# Inversion of a rigid-bond XY₃ pyramid: response to mass, geometry and constraint

## Question

An isolated $\mathrm{H_3O^+}$ ion of a process plasma is modelled as a pyramid XY₃ of point masses. The apex mass is $M$ = 15.995 amu, each of the other three masses is $m$ = 1.008 amu, and the bonds keep the given length $r$ = 0.98 Å. The threefold symmetry is preserved, the centre of mass is at rest, and the ion does not rotate.

The inversion coordinate is the signed height $x$ of the apex above the plane of the Y atoms, with $|x|<r$. Each bond makes an angle $\rho$ with the $C_3$ axis, so that $x=r\cos\rho$ and the planar form has $\rho=\pi/2$. The potential is assumed to be

$$V(x)=V_0\left(1-\frac{x^2}{x_e^2}\right)^2 ,$$

with an assumed equilibrium height $x_e$ = 0.30 Å and an assumed barrier $V_0/hc$ = 700 cm⁻¹. In the Born–Oppenheimer approximation it does not depend on the masses. All numerical results belong to this model.

1. Derive the inversion mass $\mu(x)$, defined by the kinetic energy $T=\tfrac12\mu(x)\dot x^2$, and write $T$ in terms of $\rho$.
2. Find the angular frequency $\omega$ of small oscillations in one well and the tunnelling exponent $S$ between the minima. Derive their response to small changes of the parameters.
3. Predict by reasoning the sign and size of the change in $\mu(x_e)$, $\omega$ and $S$ for each change below. The barrier height and the form of $V$ are kept throughout.
   - **A.** All three H atoms are replaced by D, of mass 2.014 amu.
   - **B.** The apex is replaced by $^{18}\mathrm O$, of mass 17.999 amu.
   - **C.** The bond length is multiplied by 1.05 at fixed $x_e$.
   - **D.** The bond length is multiplied by 1.05 at fixed equilibrium angle $\rho_e$.
   - **E.** The height $x_e$ is multiplied by 1.2 at fixed $r$.
   - **F.** The constraint is changed: the Y atoms keep their distance from the axis, instead of their distance from the apex.
4. Check the predictions by calculation.
5. Decide which changes alter the product $\omega S$, and in which direction.

## Solution

### 1. The inversion mass

Let $z_X$ and $z_Y$ be the axial positions of the apex and of the Y plane, measured from the centre of mass. The conditions $z_X-z_Y=x$ and $Mz_X+3mz_Y=0$ give

$$z_X=\frac{3m}{3m+M}\,x,\qquad z_Y=-\frac{M}{3m+M}\,x .$$

Each Y atom lies at a distance $s=\sqrt{r^2-x^2}$ from the axis. A change of height at fixed bond length therefore moves it sideways with velocity $\dot s=-x\dot x/s$. Its axial and lateral velocities are perpendicular, so

$$T=\tfrac12M\dot z_X^2+\tfrac32m\left(\dot z_Y^2+\dot s^2\right).$$

Inserting the three velocities gives

$$\boxed{\mu(x)=\frac{3mM}{3m+M}+\frac{3m\,x^2}{r^2-x^2}}\tag{1}$$

The first term, $\mu_0=\mu(0)$, is the reduced mass of the apex against the Y₃ group. The second is the inertia of the lateral motion. It vanishes in the planar form, where $s$ has its maximum, and it grows with $|x|$.

With $\dot x=-r\sin\rho\,\dot\rho$ and $x^2/(r^2-x^2)=\cot^2\rho$, the same energy is

$$T=\tfrac12 I(\rho)\dot\rho^2,\qquad I(\rho)=3mr^2\left[\cos^2\rho+\frac{M}{3m+M}\sin^2\rho\right].\tag{2}$$

Define three dimensionless quantities,

$$f=\frac{M}{3m+M},\qquad u=\frac{x^2}{r^2-x^2},\qquad w=\frac{u}{f+u}.$$

Then $\mu=3m(f+u)$, and $w$ is the fraction of the inversion mass that comes from lateral motion. A subscript $e$ marks a value at $x_e$.

The reference model has $f$ = 0.841, $u_e$ = 0.103 and $\rho_e$ = 72.2°. Its inversion mass rises from $\mu_0$ = 2.543 amu in the plane to $\mu_e$ = 2.856 amu at the minima.

### 2. Frequency, tunnelling exponent and response coefficients

**Frequency.** Lagrange's equation is $\mu\ddot x+\tfrac12\mu'\dot x^2+V'=0$, where a prime means $d/dx$. The middle term is of second order in the amplitude and drops out on linearising about $x_e$. Since $V''(x_e)=8V_0/x_e^2$,

$$\omega=\frac1{x_e}\sqrt{\frac{8V_0}{\mu_e}} .\tag{3}$$

The harmonic wavenumber is $\tilde\nu=\omega/2\pi c$.

**Tunnelling exponent.** At the energy of the minima, $p^2/2\mu+V=0$, so the momentum under the barrier has magnitude $\sqrt{2\mu V}$. We define $S$ as the exponent of the WKB amplitude factor $e^{-S}$ at this energy. With $x=x_et$,

$$S=\frac1\hbar\int_{-x_e}^{x_e}\sqrt{2\mu V}\,dx=\frac{4x_e}{3\hbar}\sqrt{2V_0\,\mu_S},\tag{4}$$

where the tunnelling mass $\mu_S$ is given by

$$\sqrt{\mu_S}=\int_0^1\tfrac32\left(1-t^2\right)\sqrt{\mu(x_et)}\;dt .\tag{5}$$

The weight $\tfrac32(1-t^2)$ integrates to one and gives $t^2$ the mean value $1/5$. To first order in $x_e^2/r^2$, $\sqrt\mu$ is linear in $t^2$, so to that order

$$\mu_S\approx\mu(x_*),\qquad x_*=x_e/\sqrt5 .$$

Numerical integration of (5) gives $\mu_S$ = 2.602 amu, against $\mu(x_*)$ = 2.601 amu. The frequency thus depends on the mass at the minimum, and the tunnelling exponent on the mass nearer the plane. The reference values are $\tilde\nu$ = 857 cm⁻¹ and $S$ = 4.16.

**Response coefficients.** The two terms of (1) carry the fractions $1-w$ and $w$ of the mass. Their logarithmic differentials are

$$d\ln\mu_0=f\,d\ln m+(1-f)\,d\ln M,$$

$$d\ln(3mu)=d\ln m+2(1+u)\,d\ln(x/r).$$

Adding them with these fractions as weights gives

$$d\ln\mu=a_m\,d\ln m+a_M\,d\ln M+a_x\,d\ln(x/r),\tag{6}$$

$$a_M=\frac{f(1-f)}{f+u},\qquad a_m=1-a_M,\qquad a_x=\frac{2u(1+u)}{f+u}.$$

All three coefficients are positive for $x\neq0$. Their values at the two heights are:

| Height | $w$ | $a_m$ | $a_M$ | $a_x$ |
|---|---|---|---|---|
| $x_e$, for $\omega$ | 0.109 | 0.858 | 0.142 | 0.242 |
| $x_*$, for $S$ | 0.0222 | 0.845 | 0.155 | 0.0453 |

At fixed $V_0$, equations (3) and (4) give

$$d\ln\omega=-d\ln x_e-\tfrac12\,d\ln\mu_e,\qquad d\ln S=d\ln x_e+\tfrac12\,d\ln\mu_S .\tag{7}$$

To predict the effect of multiplying a parameter by $k$, we hold the coefficients at their reference values and replace $\mu_S$ by $\mu(x_*)$. Equations (6) and (7) then integrate to powers of $k$.

### 3. Predictions by reasoning

**A. Deuteration.** Both terms of (1) increase with $m$, so the mass rises at every height. Hence $\omega$ falls and $S$ rises. In $\mu=3m(f+u)$ the fraction $f$ decreases as $m$ grows, so the mass rises by less than the factor $k$ = 1.998 of the isotope masses. The power law gives factors $k^{a_m}$ = 1.81 for $\mu_e$, $k^{-a_m/2}$ = 0.743 for $\omega$ and $k^{a_m/2}$ = 1.34 for $S$, the last with the coefficient at $x_*$.

**B. Heavier apex.** The apex moves along the axis, so $M$ enters $\mu_0$ and leaves the lateral term unchanged. The mass gains the same positive amount at every height, so $\omega$ falls and $S$ rises. The effect is weaker than in A for two reasons: the mass ratio 1.125 is closer to one, and $a_M$ at the minimum is smaller than $a_m$ by a factor of 6.1. We expect $\mu_e$ to rise by 1.7%, $\omega$ to fall by 0.83% and $S$ to rise by 0.92%. Even the limit $M\to\infty$, in which $f\to1$, raises $\mu_e$ by no more than the fraction $(1-f)/(f+u_e)$, or 16.8%.

**C. Longer bonds at the same height.** Neither $V(x)$ nor $\mu_0$ changes. The pyramid becomes flatter, and a given $\dot x$ needs less lateral velocity. The mass falls at every $x\neq0$, so $\omega$ rises and $S$ falls. The factors are $k^{-a_x}$ for $\mu_e$, $k^{a_x/2}$ for $\omega$ and $k^{-a_x/2}$ for $S$. We expect $\omega$ to rise by 0.59%. The expected fall in $S$, 0.11%, is smaller because $a_x$ is smaller at $x_*$.

**D. Longer bonds at the same angle.** Now $x_e$ and $r$ grow together. Equation (1) depends on lengths through $x/r$ alone, so $\mu_e$ and $\mu_S$ are unchanged. The path is longer by the factor $k$, and (7) gives $\omega\to\omega/k$ and $S\to kS$. Equation (2) gives the same result, because the potential as a function of $\rho$ is unchanged while $I\propto r^2$. The signs are opposite to those of C, so the response to a longer bond depends on whether the height or the angle is held fixed.

**E. Taller pyramid.** The path lengthens and the lateral term grows. These two effects have the same sign in each of the relations (7), so $\omega$ falls and $S$ rises by more than the path length alone would cause. The factors are $k^{a_x}$ for $\mu_e$, $k^{-1-a_x/2}$ for $\omega$ and $k^{1+a_x/2}$ for $S$. We expect $\omega$ to fall by 18.5% and $S$ to rise by 20.5%.

**F. Fixed distance from the axis.** With $\dot s=0$ the lateral term disappears, and the mass is the constant $\mu_0=(1-w)\mu$. The frequency rises by the factor $(1-w_e)^{-1/2}$, and $S$ is multiplied by about $(1-w_*)^{1/2}$, where $w_*=w(x_*)$. Since $w_*$ is about a fifth of $w_e$, the relative fall in $S$ should be about a fifth of the relative rise in $\omega$.

### 4. Calculation

Equations (1), (3), (4) and (5) are evaluated with the changed parameters, the integral by quadrature. The last column is the factor by which $e^{-S}$ is multiplied, with $\Delta S$ measured from the reference value.

| Case | $\mu_e$ (amu) | $\mu_S$ (amu) | $\tilde\nu$ (cm⁻¹) | $S$ | $e^{-\Delta S}$ |
|---|---|---|---|---|---|
| Reference | 2.856 | 2.602 | 857.1 | 4.158 | 1 |
| A | 5.010 | 4.503 | 647.1 | 5.469 | 0.269 |
| B | 2.902 | 2.648 | 850.3 | 4.194 | 0.964 |
| C | 2.824 | 2.596 | 861.9 | 4.153 | 1.005 |
| D | 2.856 | 2.602 | 816.3 | 4.366 | 0.812 |
| E | 3.015 | 2.629 | 695.1 | 5.015 | 0.424 |
| F | 2.543 | 2.543 | 908.2 | 4.111 | 1.048 |

The predicted and calculated changes, in per cent, compare as follows.

| Case | $\mu_e$ predicted | $\mu_e$ calculated | $\omega$ predicted | $\omega$ calculated | $S$ predicted | $S$ calculated |
|---|---|---|---|---|---|---|
| A | +81.1 | +75.4 | −25.7 | −24.5 | +33.9 | +31.5 |
| B | +1.69 | +1.60 | −0.832 | −0.793 | +0.922 | +0.877 |
| C | −1.17 | −1.11 | +0.591 | +0.561 | −0.110 | −0.108 |
| D | 0 | 0 | −4.76 | −4.76 | +5 | +5 |
| E | +4.50 | +5.57 | −18.5 | −18.9 | +20.5 | +20.6 |
| F | −10.9 | −10.9 | +5.97 | +5.97 | −1.12 | −1.13 |

Every sign is confirmed, and each nonzero prediction differs from the calculated change by less than a quarter of that change. The differences in $\mu_e$ come from the drift of the coefficients during the change.

For $f>1/2$, which holds throughout A and B, the numerator of $a_M$ falls with $f$ and its denominator rises, so $a_M$ decreases with $f$. Deuteration lowers $f$, to 0.726, and thereby lowers $a_m=1-a_M$. A heavier apex raises $f$ and lowers $a_M$. In both cases the relevant coefficient shrinks along the way, and the power law overestimates the rise in mass.

The coefficient $a_x=2w(1+u)$ increases with $u$, since both factors do. It shrinks as the pyramid flattens in C and grows as the pyramid steepens in E. The power law therefore overestimates the size of the mass change in C and underestimates it in E.

### 5. The product $\omega S$

Multiplying (3) by (4) removes the factor $x_e$ that stands outside the masses:

$$\frac{\hbar\omega S}{V_0}=\frac{16}{3}\sqrt{\frac{\mu_S}{\mu_e}} .\tag{8}$$

A constant mass gives $16/3$, whatever its value. The reference model gives 5.091, which is smaller because $\mu(x)<\mu_e$ between the minima.

By (5), $\sqrt{\mu_S/\mu_e}$ is the weighted mean of $\sqrt q$, where

$$q(t)=\frac{\mu(x_et)}{\mu_e}=1-\frac{u_e-u(x_et)}{f+u_e}.$$

For $0\le t<1$ we have $u(x_et)<u_e$, so $q$ increases with $f$. Equation (6) also gives

$$\frac{\partial\ln q}{\partial\ln(x_e/r)}=a_x(x_et)-a_x(x_e)<0 .$$

The product therefore rises with the apex mass fraction $f$ and falls with the steepness $x_e/r$. In case F it takes the constant-mass value.

The product starts from the constant-mass value $16/3$ for a nearly flat pyramid and falls ever further below it as the pyramid steepens, most quickly for the smallest $f$. The curves show (8) against $x_e/r$ at fixed $f$, for the reference masses ($f$ = 0.841), the deuterated ion ($f$ = 0.726) and an infinitely heavy apex ($f=1$). The step from the reference steepness 0.306 to 0.367 in case E lowers the product more than deuteration does.

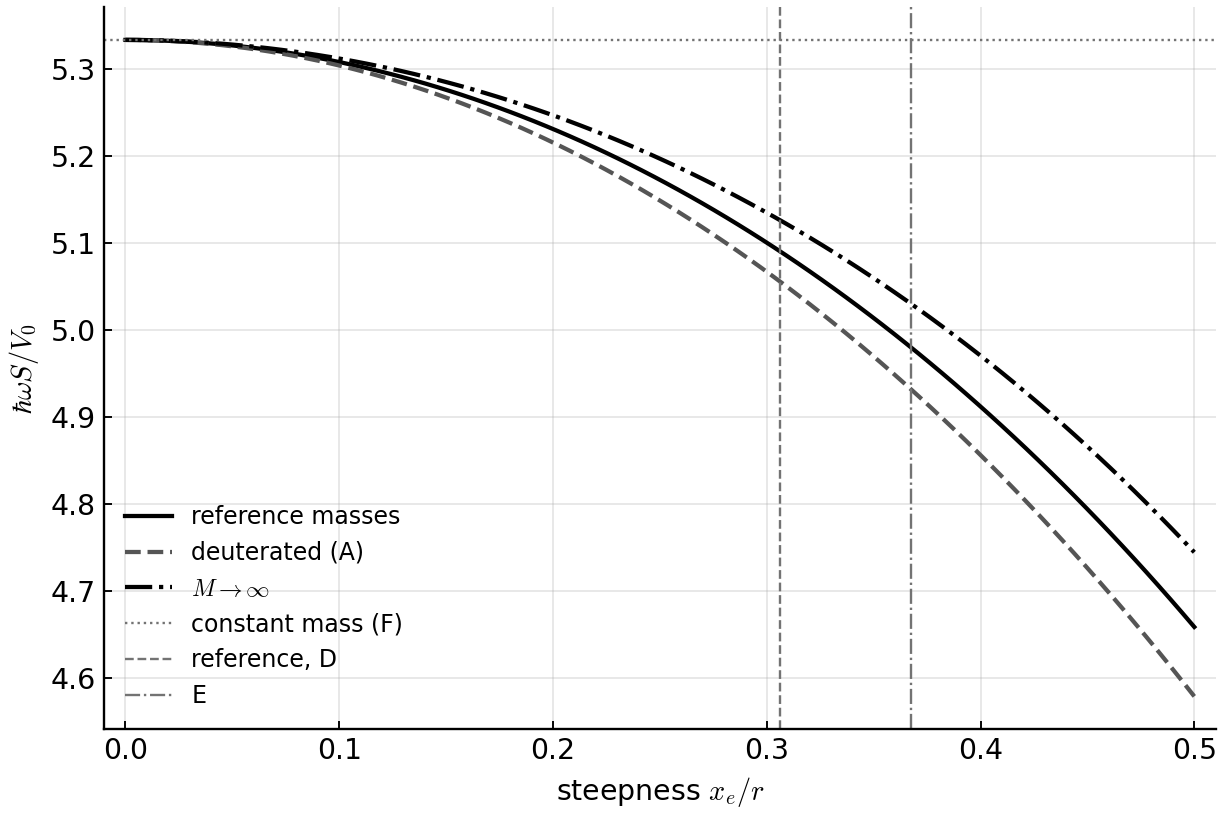

| Case | Cause | Predicted direction | Calculated change of $\omega S$ (%) |
|---|---|---|---|
| A | $f$ falls | down | −0.68 |
| B | $f$ rises | up | +0.077 |
| C | $x_e/r$ falls | up | +0.45 |
| D | $f$ and $x_e/r$ unchanged | none | 0 |
| E | $x_e/r$ rises | down | −2.2 |
| F | mass becomes constant | up | +4.8 |

With a constant mass, each of the changes A to E would multiply $\omega$ and $S$ by reciprocal factors. For this potential at fixed barrier height, any change in their product is thus due to the coordinate-dependent term of (1).